**Question.** Identical point dipoles $p$, centred on Y sites and normal to an oxide interface, form a square lattice of spacing $a$ in the plane $z=0$. The dielectric is uniform, with permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The channel lies at $z>0$, towards which the dipoles point. Find how the lateral ripple of the potential scales, and evaluate it for a model scavenged interlayer.

## Solution

**1. Dimensional analysis.** The problem is linear in $p/\varepsilon$, so with $u=z/a$

$$\phi=V_0\,f(x/a,\,y/a,\,u),\qquad V_0=\frac{p}{\varepsilon a^2}=\frac{Np}{\varepsilon},\qquad N=\frac1{a^2}.$$

Hence $p$ and $\varepsilon$ enter as the factor $p/\varepsilon$ at any magnitude, and $u$ separates the regimes.

**2. Lattice series.** Every Fourier coefficient of the dipole density is $Np$, so each component of $\phi$ jumps by $Np/\varepsilon$ at $z=0$. Laplace's equation, oddness in $z$ and boundedness give, for $z>0$,

$$f=\frac12\sum_{m,n}e^{2\pi i(mx+ny)/a}\,e^{-2\pi u\sqrt{m^2+n^2}}.$$

The term $m=n=0$ is half the mean step $V_0$. The four shortest wavevectors give

$$\phi_1=V_0\left[\cos\frac{2\pi x}{a}+\cos\frac{2\pi y}{a}\right]e^{-2\pi z/a}.$$

**3. Large $u$.** Define the ripple $W$ as $\phi$ above a site minus $\phi$ above a cell centre. Terms with $m+n$ even cancel, leaving

$$\frac{W}{V_0}=4e^{-2\pi u}+8e^{-2\sqrt5\,\pi u}+O(e^{-6\pi u}).$$

**4. Small $u$.** Summing the dipoles directly gives, above a site,

$$f=\frac{u}{4\pi}\sum_{m,n}(u^2+m^2+n^2)^{-3/2}=\frac1{4\pi u^2}+\frac{uS}{4\pi}+O(u^3),$$

where

$$S=\sum_{(m,n)\ne(0,0)}(m^2+n^2)^{-3/2}=4\,\zeta(3/2)\,\beta(3/2),\qquad \beta(s)=\sum_{k\ge0}\frac{(-1)^k}{(2k+1)^s}.$$

Above a cell centre the sum runs over half-integers. Pairs of odd integers are those with even $m+n$ minus those with both even, so this sum is $8(2^{-3/2}-2^{-3})S=(2\sqrt2-1)S$. Subtracting,

$$\frac{W}{V_0}=\frac{1}{4\pi u^2}\left[1-cu^3+O(u^5)\right],\qquad c=2(\sqrt2-1)S,$$

with $c=$ 7.48.

**5. Regimes of the lengths.**

| Limit | Ripple $W$ |
|---|---|
| $z\to0$ at fixed $a$, or $a\to\infty$ at fixed $z$ | $\dfrac{p}{4\pi\varepsilon z^2}\left[1-c(z/a)^3\right]$ |
| $z\to\infty$ at fixed $a$, or $a\to0$ at fixed $z$ | $\dfrac{4p}{\varepsilon a^2}e^{-2\pi z/a}\left[1+2e^{-2\pi(\sqrt5-1)z/a}\right]$ |

**6. Crossovers.** The ratio of the leading laws, $16\pi u^2e^{-2\pi u}$, peaks at $u=1/\pi$ with value $16/(\pi e^2)<1$. The laws therefore never intersect; their closest approach on a logarithmic scale marks the crossover $z_c=a/\pi$. In the leading far law, the ripple falls to a fraction $\eta$ of the step at

$$z_\eta=\frac{a}{2\pi}\ln\frac4\eta.$$

**7. Numbers.** Take $a=$ 1.5 nm, with assumed $p=$ 3 debye and $\varepsilon_r=$ 8. The model's mean step is $V_0=$ 62.8 mV. The crossover is $z_c=$ 0.477 nm, and for $\eta=$ 0.01, $z_\eta=$ 1.43 nm. The distances below are assumed; each law includes its correction.

| $z$ (nm) | Law | $W$ from law (mV) | $W$ from full series (mV) |
|---|---|---|---|
| 0.3 | near | 117 | 118 |
| 0.5 | far | 35.6 | 36.4 |
| 1.5 | far | 0.469 | 0.469 |

**Conclusion.** At one lattice spacing the ripple is below the fraction $\eta$ of the mean step. Across the model interlayer of 0.5 nm it exceeds half the step, so there the channel potential is not laterally smooth.

How does the ripple pass from the near law to the far law as the distance from the dipoles grows? The plot shows $W$ from the full series against $z$, together with the two leading laws, for $a=$ 1.5 nm, $p=$ 3 debye and $\varepsilon_r=$ 8. The full ripple runs between the two laws, leaving the near one and joining the far one around $z_c=$ 0.477 nm, where they come closest without meeting.

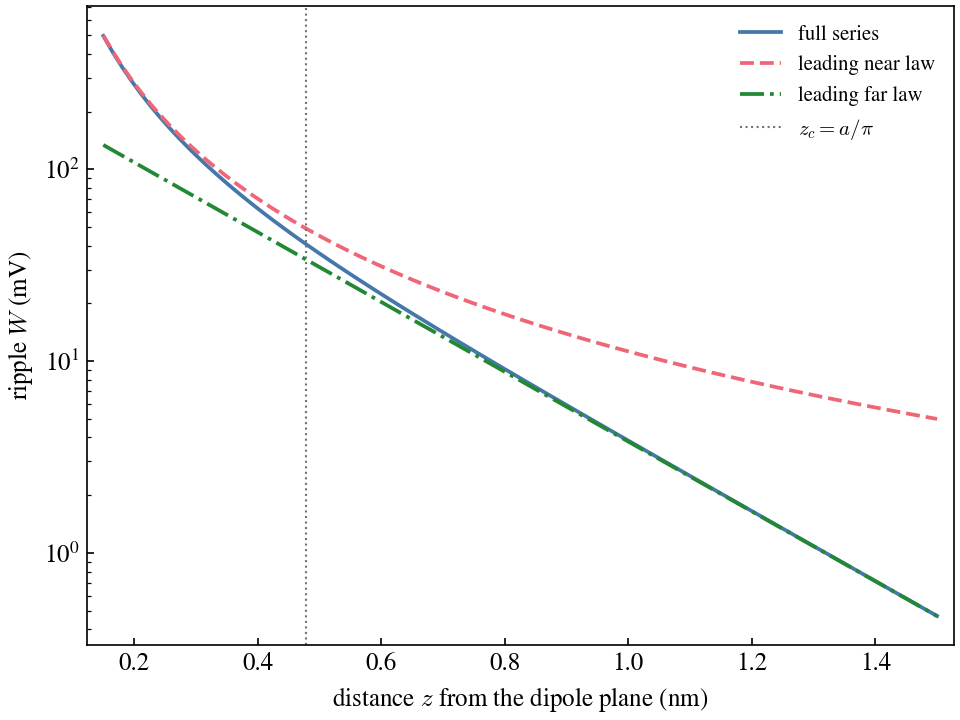

